# Choosing the surroundings for a permittivity simulation

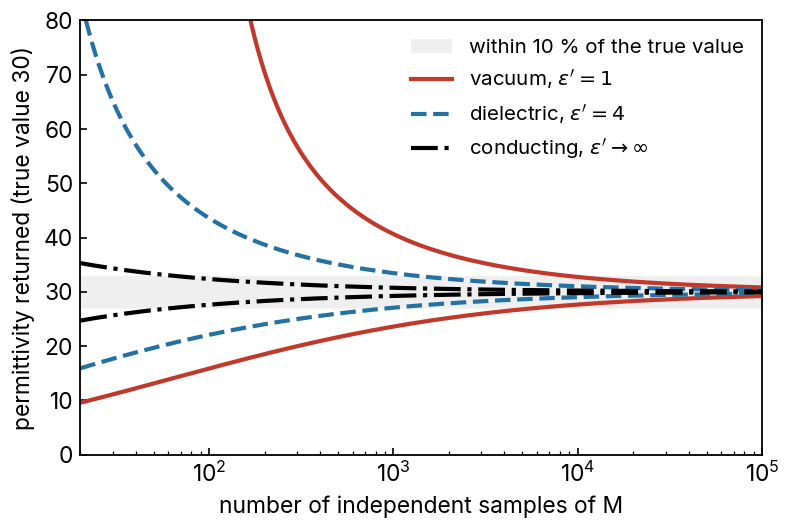

A model liquid of permittivity 30 fills a large sphere, treated as a continuum, inside a medium of permittivity $\epsilon'$. Its permittivity is obtained from the thermal fluctuations of the total dipole moment $M$, using the formula that matches the surroundings. Each pair of curves shows the result when the sampled variance of $M$ is one standard error too high or too low, for Gaussian fluctuations.

**Exercise**

You want both curves of a pair within 10 % of the true value, in the shortest simulated time. The surroundings also set how fast $M$ forgets its past. For a liquid with a single Debye relaxation and a frequency-independent $\epsilon'$, the relaxation times are:

| Surroundings | Relaxation time of $M$ |
|---|---|
| vacuum | $0.094\,\tau$ |
| $\epsilon' = 4$ | $0.24\,\tau$ |
| conducting | $\tau$ |

Count one relaxation time per independent sample. Which surroundings do you choose, and how much time do they save over each alternative?

**Solution**

For vacuum and $\epsilon' = 4$, the upper curve enters the grey band later than the lower one, so it sets the requirement. For the conducting case the two enter together. Reading the entry points on the logarithmic axis and multiplying by the relaxation times gives:

| Surroundings | Samples needed | Simulated time |
|---|---|---|
| vacuum | about 8000 | about $750\,\tau$ |
| $\epsilon' = 4$ | about 1300 | about $310\,\tau$ |
| conducting | about 60 | about $60\,\tau$ |

Choose conducting surroundings. They need roughly one twelfth of the time for vacuum and one fifth of that for $\epsilon' = 4$, although their samples arrive most slowly.

The reason is electrostatic. In vacuum, the charge on the sphere's surface opposes any net dipole. This makes $M$ relax quickly, but it also holds the fluctuations to nearly the same size for every large permittivity. A small error in the variance then becomes a large error in the result. Conducting surroundings cancel that opposition, so the variance follows the liquid's own permittivity.